A brittle oxide coating on a plastic foil cracks when the foil is stretched far enough. Each crack cuts through the coating, stops at the polymer and runs on sideways as a long channel. How does the strain $\varepsilon_c$ at which this happens depend on the coating's thickness $h$? There is a very short formula:

$$\varepsilon_c \propto \frac{1}{\sqrt{h}}$$

To see where it comes from, and how far it can be trusted, ask how much of the foil a crack disturbs. When the coating is cut, the polymer beneath must take over the load. The coating is much stiffer than the polymer, so a thin layer of it pulls as hard as a deep layer of polymer. The depth that matches it is $h\bar E/\bar E_s$, where $\bar E$ and $\bar E_s$ are the stiffnesses of coating and polymer, each for stretching with the width held fixed. The semicircles below have this radius, worked out with rough values for alumina on polyester. They mark a scale, not a sharp edge.

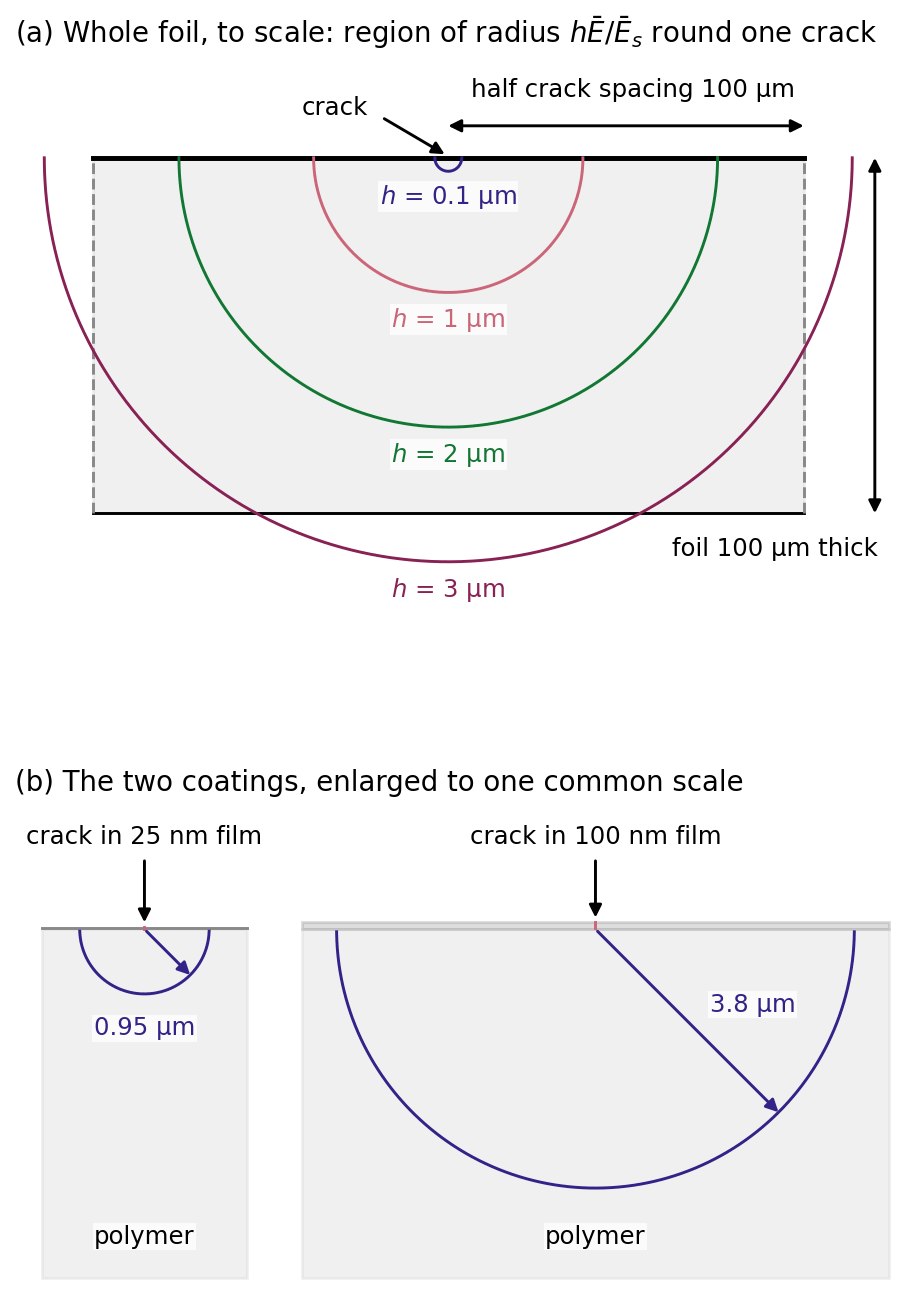

Start with panel (b). The coating on the right is four times as thick as the one on the left, and its semicircle is the left one magnified four times. At equal strain, the whole pattern of deformation is magnified in the same way. The disturbed area in the drawing is then $4^2=16$ times as large, and so is the energy released for each metre of channel. The crack itself is only 4 times as tall. Each square metre of crack therefore receives $16/4=4$ times the energy.

If the energy needed to make a square metre of crack is the same for both coatings, the thicker one can manage with a quarter of the stored energy density. Since that density grows as $\varepsilon^2$, half the strain is enough. If the 25 nm coating cracks at 2%, the 100 nm coating should crack at 1%. This is the formula at work.

The argument needs one thing: nothing except $h$ may set the size of the pattern. Panel (a) puts this to the test, because the foil has a thickness of its own, and the neighbouring cracks have a spacing. Neither grows when the coating does. Around the smallest semicircle there is polymer in plenty, and the crack might as well sit on an endless block. Now follow the semicircles outwards and compare each depth with that of the foil. The largest one cuts through the bottom of the grey rectangle and through both dashed lines. Long before that, the edges have stopped being far away.

To turn this into a limit, take the ratio of radius to thickness from panel (b): $3.8/0.1=38$. A semicircle touches the bottom of the foil when

$$h=\frac{100\ \text{µm}}{38}\approx 2.6\ \text{µm}.$$

For a good approximation the radius should be much smaller than the foil thickness. If we allow it one tenth, the limit is $h\approx0.26$ µm. The factor of one tenth is a choice, and the formula fades gradually rather than failing at a line.

There is a lower limit too, since matter is made of atoms. Suppose that the crack stops 0.4 nm short of the polymer. That last sliver is a larger share of a thin coating than of a thick one, so the two patterns are no longer exact copies. Computer solutions of the elastic problem indicate that the predicted 1% would then become about 0.93%. If we accept an error of this size for a fourfold change in thickness, we can start at 25 nm. That is a choice as well: the thinner the coating we start from, the larger the error.

For this foil, with cracks 200 µm apart, these two choices give a useful range of roughly

$$25\ \text{nm}\lesssim h\lesssim 250\ \text{nm}.$$

Within it, three conditions must still hold. The coating must contain flaws large enough to start a channel. The strain must include any stretch left in the coating from its growth. And the polymer must remain elastic, which is the condition most at risk in practice: if it yields beside the crack, the thicker coating can be expected to survive to more than 1%.

The upper limit belongs to the foil as much as to the coating. Put the 100 nm coating on a foil only 10 µm thick, and its semicircle reaches more than a third of the way down. In panel (a), that is the situation of the 1 µm coating.